Logarithmic threshold drift from self-limited hole injection

Under a constant negative gate voltage, holes pass from a pentacene channel into a polymer insulator. Each trapped hole lowers the field that drives the next one in. If the injection rate depends exponentially on that field, the threshold voltage drifts as

ΔVth(t) = −Vc ln(1 + t/t₀), with t₀ = Vc/R₀.

Here R₀ is the initial drift speed, counted positive, and Vc is the shift that reduces the injection rate by a factor e. Both follow from the premises below.

1. Signs and symbols

The x axis points from the channel into the insulator. The channel lies at x = 0 and the gate at x = d. A field F is positive when it points towards the gate, so a positive F pushes holes into the insulator. The elementary charge q is positive, k is the Boltzmann constant, T the temperature and ε the permittivity of the insulator.

The threshold voltage Vth is the gate voltage at which the sheet of mobile holes in the channel vanishes. Its value before stress is Vth0, and ΔVth = Vth − Vth0. Trapped holes will turn out to make ΔVth negative, so the derivation uses the positive quantity

s = −ΔVth.

The initial overdrive is U₀ = Vth0 − VG. It is positive for a p-channel transistor that is switched on, because VG is then more negative than Vth0.

2. Premises

P1. Source and drain are grounded and VG is constant during stress. The channel is a thin sheet at a fixed potential, and its mobile charge follows every change of the insulator charge without delay.

P2. The hydroxyl-rich polymer is modelled as a uniform insulator with constant ε. Its hole traps lie in one plane at x = a, with 0 < a < d. The trapped holes, N per unit area, are its only charge and are treated as a uniform sheet.

P3. There is no field in the pentacene on the far side of the channel sheet.

P4. A hole enters a trap by thermal activation over a barrier whose top lies at a fixed distance b from the channel, with 0 < b ≤ a. Without a field the barrier height is Eb. It stays positive during stress.

P5. The attempt rate per unit area, J, is constant. It depends neither on the density of channel holes nor on the number of traps already filled.

P6. Trapped holes stay trapped, and N = 0 at t = 0.

3. From trapped charge to threshold shift

Let F₁ be the field between the channel and the trap plane, and F₂ the field between the trap plane and the gate. Both are uniform, since there is no charge inside either region.

The potential drop from channel to gate is the sum of the drops over the two regions. It equals Vth0 − VG, because with N = 0 the field must vanish at VG = Vth0. This gives

F₁ a + F₂ (d − a) = U₀.   (1)

Gauss's law across the sheet of trapped holes gives

ε (F₂ − F₁) = qN.   (2)

Inserting F₂ = F₁ + qN/ε from (2) into (1) yields

F₁ d + qN(d − a)/ε = U₀.   (3)

By P3 and Gauss's law at the channel, the mobile hole charge per unit area is εF₁. The threshold is therefore the gate voltage at which F₁ = 0. Equation (3), with U₀ written as Vth0 − VG, then gives

Vth = Vth0 − qN(d − a)/ε.

The shift is negative, as expected for trapped positive charge, and its magnitude is

s = qN(d − a)/ε.   (4)

The factor d − a is the distance from the trapped charge to the gate. Charge close to the channel thus shifts the threshold more than the same charge close to the gate.

Combining (3) and (4) gives the field that acts on the holes about to be injected:

F₁ = (U₀ − s)/d.   (5)

This is the feedback. A threshold shift s removes the same amount s from the overdrive, whatever the position of the trap plane.

4. From field to injection rate

A hole that moves from x = 0 to x = b along the field F₁ loses the electrostatic energy q b F₁. The barrier is lowered by this amount, and by P4 to P6 the trapped density grows as

dN/dt = J exp[−(Eb − q b F₁)/(kT)].   (6)

Differentiating (4) gives ds/dt = [q(d − a)/ε] dN/dt. With (5) and (6) this becomes

ds/dt = [q(d − a)/ε] J exp[−Eb/(kT)] exp[q b (U₀ − s)/(d kT)].

The last exponential splits into a constant factor and a factor that contains s. Define

Vc = kT d/(q b),   (7)

Rz = [q(d − a)/ε] J exp[−Eb/(kT)],

R₀ = Rz exp(U₀/Vc).   (8)

The rate equation is then

ds/dt = R₀ exp(−s/Vc), with s(0) = 0.   (9)

In terms of the signed shift it reads

d(ΔVth)/dt = −R₀ exp(ΔVth/Vc).

Both signs differ from the form for a positive shift. Since ΔVth is negative, the exponential falls as the drift proceeds, as self-limitation requires.

Equation (7) has a direct meaning. A shift of Vc lowers F₁ by Vc/d and so raises the barrier by q b Vc/d = kT, which divides the rate by e. Because b < d, Vc is larger than kT/q.

5. Solving the rate equation

The exponential in (9) is never zero, so both sides may be divided by it:

exp(s/Vc) ds = R₀ dt.

Integrating the left side from 0 to s and the right side from 0 to t gives

Vc [exp(s/Vc) − 1] = R₀ t.   (10)

Dividing by Vc, adding 1 and taking the logarithm gives

s(t) = Vc ln(1 + t/t₀), with t₀ = Vc/R₀.   (11)

Since ΔVth = −s, this is the stated result:

ΔVth(t) = −Vc ln(1 + t/t₀).

To check it, differentiate (11): ds/dt = Vc/(t₀ + t). The right side of (9) is R₀/(1 + t/t₀) = R₀ t₀/(t₀ + t), which is the same because R₀ t₀ = Vc. The initial condition holds because ln 1 = 0.

6. How long the law applies

The derivation describes a channel that holds mobile holes, which by (5) requires s < U₀. Setting s = U₀ in (10) gives the time at which the channel is empty:

t_end = t₀ [exp(U₀/Vc) − 1].   (12)

The logarithm itself has no upper bound. Within the model the drift law therefore applies for 0 ≤ t < t_end, and the results below are meant in this interval.

7. What follows from the law

Early times. Expanding (11) for t < t₀ gives

s = R₀ t − R₀ t²/(2t₀) + …

The drift starts linearly with speed R₀, and the first correction slows it down.

Late times. For t > 0, equation (11) can be written as

s = Vc ln(t/t₀) + Vc ln(1 + t₀/t).

Since ln(1 + y) < y for y > 0, the second term is smaller than Vc t₀/t. For t ≫ t₀ the shift is thus a straight line against ln t. Between t and 10t it grows by

s(10t) − s(t) = Vc ln[(t₀ + 10t)/(t₀ + t)],

which approaches Vc ln 10 from below as t/t₀ grows. By (12), a long logarithmic range requires U₀ to be several times Vc.

A straight-line test. The reciprocal of the drift speed is

1/(ds/dt) = (t₀ + t)/Vc = 1/R₀ + t/Vc.

Plotted against t on linear axes, it is a straight line. The slope gives 1/Vc and the intercept gives 1/R₀, so both parameters follow without a choice of t₀ beforehand.

A late zero. Suppose the first threshold reading is taken after a stress time t₁, and later shifts are counted from it. With t′ = t − t₁, equation (11) gives

s(t₁ + t′) − s(t₁) = Vc ln[1 + t′/(t₀ + t₁)].

The curve has the same form and the same Vc, but its apparent time constant is t₀ + t₁. A delay before the first reading therefore makes t₀ look longer and the initial drift look slower.

Dependence on gate voltage. Let τ = Vc/Rz, which does not contain U₀. From (8), t₀ = τ exp(−U₀/Vc): a larger overdrive shortens t₀ exponentially. The overdrive that remains at time t is

U₀ − s = −Vc ln[exp(−U₀/Vc) + t/τ].   (13)

Once t ≫ t₀, the first term in the bracket is small compared with the second, and the remaining overdrive tends to Vc ln(τ/t). Two identical transistors stressed at different gate voltages then approach the same remaining overdrive, and the one with the larger initial overdrive has drifted further.

8. Numerical illustration: a model pentacene transistor

Take a p-channel pentacene transistor with a hydroxyl-rich polymer insulator of thickness d = 50 nm, stressed at 300 K with VG = −5 V. The remaining parameters are assumed: an initial threshold Vth0 = −1 V, a barrier top at b = 2 nm, a trap plane at a = 4 nm, a relative permittivity of 4 and an initial drift speed R₀ = 10 mV/s. The results belong to this model and are not measured properties of pentacene or of a particular polymer.

Step 1. The initial overdrive is U₀ = Vth0 − VG = 4 V.

Step 2. Equation (7) gives Vc = kT d/(q b) = 0.646 V.

Step 3. The time constant is t₀ = Vc/R₀ = 64.6 s.

Step 4. Equation (11), with the sign for holes, gives the threshold shifts:

after 100 s: ΔVth = −0.604 V
after 1000 s: ΔVth = −1.81 V
after 10000 s: ΔVth = −3.26 V

Step 5. Over the last decade of time the magnitude of the shift grows by 1.45 V. This is below the late-time limit Vc ln 10 = 1.49 V, as section 7 requires.

The full law bends into the straight late-time line −Vc ln(t/t₀) once t is well beyond t₀, as the plot of ΔVth against stress time on a logarithmic axis shows for Vc = 0.646 V and R₀ = 10 mV/s. At t = t₀ the late-time line is still at zero, while the full law has already reached −0.448 V.

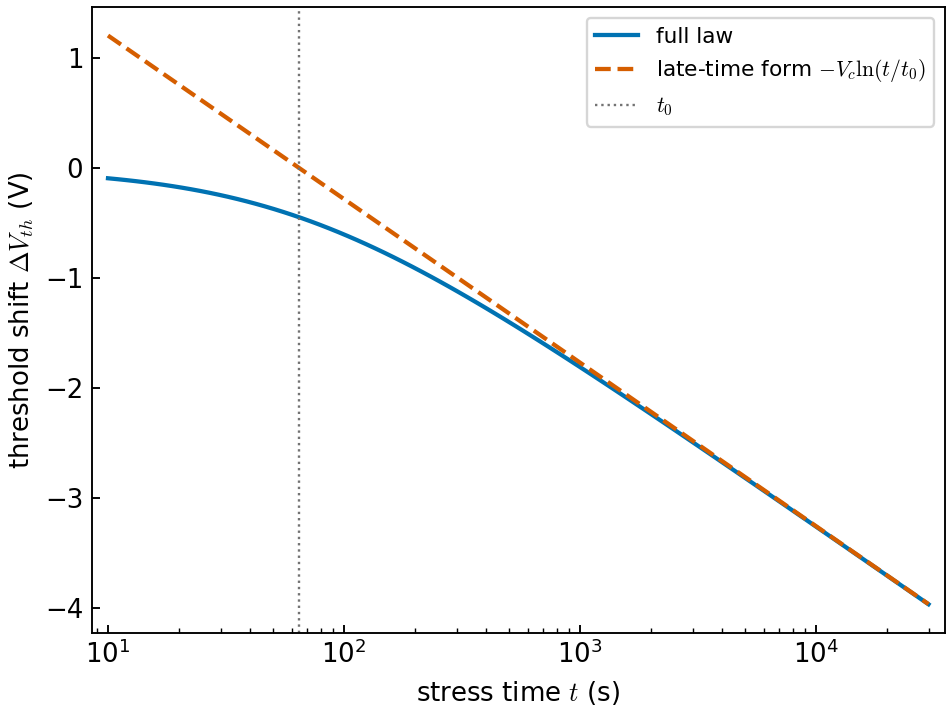

Step 6. The drift speed has fallen from 10 mV/s at the start to 0.0642 mV/s after 10000 s. At the constant initial speed the shift would have reached 100 V in magnitude by then.

Step 7. Equation (4) converts the final shift into a trapped hole density N = εs/[q(d − a)] = 1.57 × 10¹² cm⁻².

Step 8. Two premises can be checked. Equation (12) gives t_end = 3.14 × 10⁴ s, which is later than the last entry, so the channel still holds mobile holes; the remaining overdrive is 0.737 V. The largest barrier lowering, at t = 0, is q b U₀/d = 0.160 eV, so P4 requires Eb to exceed this value.

After 10000 s of stress the model transistor therefore has its threshold at Vth = Vth0 + ΔVth = −4.26 V.